\section*{Constant-dose-rate response from power-law annealing}

A dose $D$ delivered at constant rate over $0\le t\le T$ leaves, at the end of the exposure, the threshold-voltage shift
\begin{equation}
\Delta V(T)=\frac{C D}{1-m}\left(\frac{T}{t_0}\right)^{-m},\qquad 0<m<1 .
\label{eq:main}
\end{equation}
At fixed dose this shift is proportional to the dose rate raised to the power $m$.

\paragraph{Conventions and premises.} Dose means incident electrons per unit gate area, at fixed beam energy. The lag is the time between the arrival of a portion of dose and the reading. $\Delta V$ is the magnitude of the shift, and $C>0$ is the shift per unit dose at the lag $t_0$. Three premises are used:
\begin{enumerate}
\item The contributions of separate portions of dose are proportional to those portions and add.
\item Each contribution depends on time through its own lag alone; bias and temperature are held fixed.
\item A unit dose contributes $C(u/t_0)^{-m}$ at lag $u$, for all lags that occur in the calculation.
\end{enumerate}

\subsection*{Problem 1. From one portion of dose to many}

(a) Half of $D$ arrives at $t=0$ and half at $t=T/2$. Find the shift at $T$ and compare it with the shift left by the whole dose arriving at $t=0$. (b) Write the shift for an arbitrary dose rate $r(t)$.

\paragraph{Solution.} The answers are
\begin{equation}
\Delta V_{\text{two}}=C D\left(\frac{T}{t_0}\right)^{-m}\frac{1+2^m}{2},
\qquad
\Delta V(T)=C\int_0^T r(t')\left(\frac{T-t'}{t_0}\right)^{-m}dt' .
\label{eq:conv}
\end{equation}

For (a), the two lags are $T$ and $T/2$. By premises 1 and 3 the shift is
\begin{equation}
\frac{C D}{2}\left[\left(\frac{T}{t_0}\right)^{-m}+\left(\frac{T}{2t_0}\right)^{-m}\right],
\end{equation}
and $(T/2)^{-m}=2^mT^{-m}$ gives the first expression. The whole dose at $t=0$ would leave $CD(T/t_0)^{-m}$. Splitting the dose multiplies this by $(1+2^m)/2$, which exceeds 1 because $m>0$: the later half has had less time to anneal.

For (b), the dose $r(t')\,dt'$ arriving between $t'$ and $t'+dt'$ has the lag $T-t'$ at the reading. Its contribution is $C\,r(t')\,[(T-t')/t_0]^{-m}dt'$. Adding the contributions gives the integral, provided that it converges at $t'=T$, where the lag vanishes. Problem 2 settles this for a constant rate.

\subsection*{Problem 2. The constant rate}

Set $r=D/T$ throughout the exposure. Show that the integral converges, derive Eq.~\eqref{eq:main}, and find which fraction of the shift comes from lags shorter than $\varepsilon$, with $0<\varepsilon<T$.

\paragraph{Solution.} The integral converges because $m<1$, its value is Eq.~\eqref{eq:main}, and the fraction from lags below $\varepsilon$ is $(\varepsilon/T)^{1-m}$.

With the lag $u=T-t'$ as the variable, the contribution of all lags above $\varepsilon$ is
\begin{equation}
\frac{C D}{T}\,t_0^{\,m}\int_\varepsilon^T u^{-m}\,du
=\frac{C D}{T}\,t_0^{\,m}\,\frac{T^{1-m}-\varepsilon^{1-m}}{1-m}.
\label{eq:cut}
\end{equation}
Since $1-m>0$, the term $\varepsilon^{1-m}$ vanishes as $\varepsilon\to0$. What remains is
\begin{equation}
\frac{C D}{T}\,\frac{t_0^{\,m}\,T^{1-m}}{1-m}
=\frac{C D}{1-m}\left(\frac{T}{t_0}\right)^{-m},
\end{equation}
which is Eq.~\eqref{eq:main}. The part removed by the cut in Eq.~\eqref{eq:cut}, divided by the full value, is $(\varepsilon/T)^{1-m}$.

The factor $1/(1-m)$ is the mean of $x^{-m}$ for $x=u/T$ spread evenly between 0 and 1. It is the ratio of the shift after uniform delivery to the shift left at $T$ by the same dose arriving at $t=0$.

\subsection*{Problem 3. Dose rate at fixed dose}

Express the end-of-exposure shift through $D$ and $r$. Find its dependence on $r$ at fixed dose and at fixed duration. By which factor must the rate fall to halve the shift at fixed dose?

\paragraph{Solution.} The shift is
\begin{equation}
\Delta V=\frac{C}{1-m}\,D^{1-m}\,(r t_0)^m .
\label{eq:rate}
\end{equation}
It varies as $r^m$ at fixed dose and as $r$ at fixed duration. Halving it at fixed dose requires the rate to fall by the factor $2^{1/m}$.

To prove this, insert $T=D/r$ into Eq.~\eqref{eq:main}:
\begin{equation}
D\left(\frac{D}{r t_0}\right)^{-m}=D^{1-m}(r t_0)^m .
\end{equation}
At fixed $D$ the remaining dependence is $r^m$. At fixed $T$ the dose is $D=rT$, and $r^{1-m}r^m=r$, as premise 1 demands. For two rates at equal dose,
\begin{equation}
\frac{\Delta V_2}{\Delta V_1}=\left(\frac{r_2}{r_1}\right)^m .
\label{eq:ratio}
\end{equation}
Setting the left side to $1/2$ gives $r_1/r_2=2^{1/m}$. The duration grows by the same factor, since $T=D/r$.

\subsection*{Problem 4. Reading after a wait}

The exposure of Problem 2 ends at $T$, and the shift is read at $T+s$ with $s>0$. Find the shift. Then compare two exposures of equal dose and durations $T_1>T_2$, each read after the same wait $s$.

\paragraph{Solution.} The shift is
\begin{equation}
\Delta V(T+s)=\frac{C D}{1-m}\,\frac{t_0}{T}
\left[\left(\frac{T+s}{t_0}\right)^{1-m}-\left(\frac{s}{t_0}\right)^{1-m}\right],
\label{eq:wait}
\end{equation}
and the two exposures obey
\begin{equation}
1<\frac{\Delta V(T_2+s)}{\Delta V(T_1+s)}<\left(1+\frac{T_1}{s}\right)^m .
\label{eq:forget}
\end{equation}

The lags now run from $s$ to $T+s$. Integrating $(C D/T)(u/t_0)^{-m}$ between these limits gives Eq.~\eqref{eq:wait}, and $s\to0$ restores Eq.~\eqref{eq:main}.

The shift is $CD$ times the mean of $(u/t_0)^{-m}$ over the lags. This function decreases, so its mean over the shorter interval from $s$ to $s+T_2$ is larger than its mean over the interval from $s$ to $s+T_1$. That is the lower bound. For the upper bound, the faster exposure leaves less than $CD(s/t_0)^{-m}$, and the slower one leaves more than $CD[(T_1+s)/t_0]^{-m}$. The quotient of these two values is $(1+T_1/s)^m$. It tends to 1 as $s\to\infty$, so the memory of the dose rate fades with the wait.

\subsection*{Problem 5. A repeated scan in place of a steady beam}

A scanned beam passes over the gate $N$ times, with $N\ge1$, once at the start of each period $P$. Each pass delivers the dose $d$. The shift is read at $T=NP$, when the last period ends. Find the shift for instantaneous passes, compare it with Eq.~\eqref{eq:main} for $D=Nd$, and bound the effect of a pass that lasts a time $w<P$.

\paragraph{Solution.} For instantaneous passes,
\begin{equation}
\Delta V_N=C d\left(\frac{P}{t_0}\right)^{-m}S_N,\qquad S_N=\sum_{j=1}^{N}j^{-m},
\label{eq:scan}
\end{equation}
and, with $\Delta V$ from Eq.~\eqref{eq:main},
\begin{equation}
1-N^{-(1-m)}<\frac{\Delta V_N}{\Delta V}<1 .
\label{eq:bound}
\end{equation}
A pass of duration $w$ raises $\Delta V_N$ by at most the factor $(1-w/P)^{-m}$, however the dose is distributed within the pass.

The lags at the reading are $P,2P,\dots,NP$, and premise 1 gives Eq.~\eqref{eq:scan}. Because $x^{-m}$ decreases,
\begin{equation}
\int_j^{j+1}x^{-m}\,dx<j^{-m}<\int_{j-1}^{j}x^{-m}\,dx .
\end{equation}
Summation over $j$ from 1 to $N$ yields
\begin{equation}
\frac{(N+1)^{1-m}-1}{1-m}<S_N<\frac{N^{1-m}}{1-m}.
\end{equation}
Inserting $D=Nd$ and $T=NP$ in Eq.~\eqref{eq:main} gives
\begin{equation}
\Delta V=C d\left(\frac{P}{t_0}\right)^{-m}\frac{N^{1-m}}{1-m}.
\end{equation}
Division by this value, with $(N+1)^{1-m}>N^{1-m}$ on the lower side, proves Eq.~\eqref{eq:bound}. The scan therefore approaches the steady beam as $N$ grows.

If a pass lasts $w$, the lags of its dose lie between $jP-w$ and $jP$. Moreover $jP-w\ge j(P-w)$, since $(j-1)w\ge0$. Each contribution is then at least $Cd(jP/t_0)^{-m}$ and at most $(1-w/P)^{-m}$ times that value. The shortest lag is $P-w$, so premise 3 is needed from there upward.

Two scans with equal $N$ and $d$ share the same $S_N$. For instantaneous passes with the periods $P_1$ and $P_2$, the shift of the second scan is $(P_1/P_2)^m$ times that of the first. The mean dose rate is $d/P$, so the power law of Eq.~\eqref{eq:ratio} carries over to the scan without correction for finite $N$.

\subsection*{Problem 6. Electron-beam inspection with a slow repeated scan}

A model transistor is inspected with a beam current of 1 nA, a square pixel of side 10 nm and a dwell time of 100 ns per pixel. The pixels cover the gate without gap or overlap, and every pixel is visited once per pass. The scan is repeated 100 times with the period 20 s, and the beam needs 10 ms to pass over the gate. The assumed response parameters are $m=$ 0.2, $t_0=$ 1 s and $C=$ 0.1 mV\,nm$^2$.

(a) Find the dose and the duration. (b) Find the shift at the end of the last period. (c) Repeat this for a period of 2 s at equal dose. (d) Compare the two schedules after a further wait of 3600 s. (e) Find the shortest period that keeps the shift in (b) at or below 12 mV, with the number of scans and the dose per scan unchanged. Treat the passes as instantaneous and bound the error of doing so.

\paragraph{Solution.} The results for the two schedules are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Slow scan & Fast scan\\
\hline
Period $P$ (s) & 20 & 2\\
Duration $T$ (s) & 2000 & 200\\
Total dose $D$ (nm$^{-2}$) & 624 & 624\\
Steady-beam shift, Eq.~\eqref{eq:main} (mV) & 17.1 & 27.0\\
Scan shift, Eq.~\eqref{eq:scan} (mV) & 16.9 & 26.7\\
\hline
\end{tabular}
\end{center}

The shortest period that meets the limit in (e) is 110 s. All these shifts belong to the model with its assumed parameters.

\emph{(a) Dose.} With beam current $I$, dwell time $\tau$, pixel side $a$ and elementary charge $q$, one pass delivers
\begin{equation}
d=\frac{I\tau}{q a^2},
\end{equation}
which is 6.24 electrons per nm$^2$. Multiplication by $N$ gives $D$, and $T=NP$.

\emph{(b) Slow scan.} The sum $S_N$ is 49.2, and Eq.~\eqref{eq:scan} gives 16.9 mV. The steady-beam formula exceeds this by 1.1\,\%. Equation~\eqref{eq:bound} allows the scan to fall below the steady beam by at most 2.5\,\% of the steady-beam value.

\emph{(c) Fast scan.} At equal $N$ and $d$ the shift grows by the factor $(P_{\text{slow}}/P_{\text{fast}})^m$, which is 1.58. The dose is the same in both schedules; the difference stems from the shorter time for annealing. The finite pass raises the fast-scan shift by at most 0.10\,\%. For the slow scan the bound is smaller, because $w/P$ is smaller.

\emph{(d) After the wait.} Every lag is now longer by $s$, so the ratio of the fast-scan shift to the slow-scan shift is
\begin{equation}
\frac{\sum_{j=1}^{N}(jP_{\text{fast}}+s)^{-m}}{\sum_{j=1}^{N}(jP_{\text{slow}}+s)^{-m}} ,
\end{equation}
with the value 1.04. Equation~\eqref{eq:wait} for steady beams gives 1.04. The ratio has moved towards 1 from its value in (c), in line with Eq.~\eqref{eq:forget}. A comparison of inspection schedules therefore has to state the time of reading along with the dose.

Part (d), the comparison after a wait, is plotted as the shift of each schedule against the wait $s$, with the periods 20 s and 2 s, $N=$ 100 instantaneous passes, the dose per pass from (a) and $m=$ 0.2 held fixed. Both shifts fall as the wait grows, and the fast-scan curve, which starts well above the other, draws close to it by the marked wait of 3600 s.

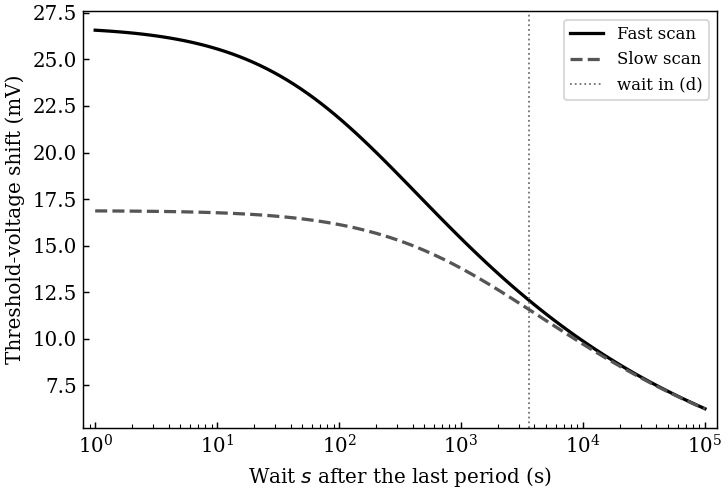

\emph{(e) Period for a given limit.} By Eq.~\eqref{eq:scan} the shift falls as $P^{-m}$ when $N$ and $d$ are kept. The limit $V_{\max}$ is reached at
\begin{equation}
P_{\min}=P\left(\frac{\Delta V_N(P)}{V_{\max}}\right)^{1/m},
\end{equation}
which is 110 s, and every longer period satisfies the limit too. The whole inspection then lasts 1.10 × 10⁴ s instead of 2000 s. The exponent $1/m$ sets this price: halving the shift at the same dose would stretch the period by the factor 32.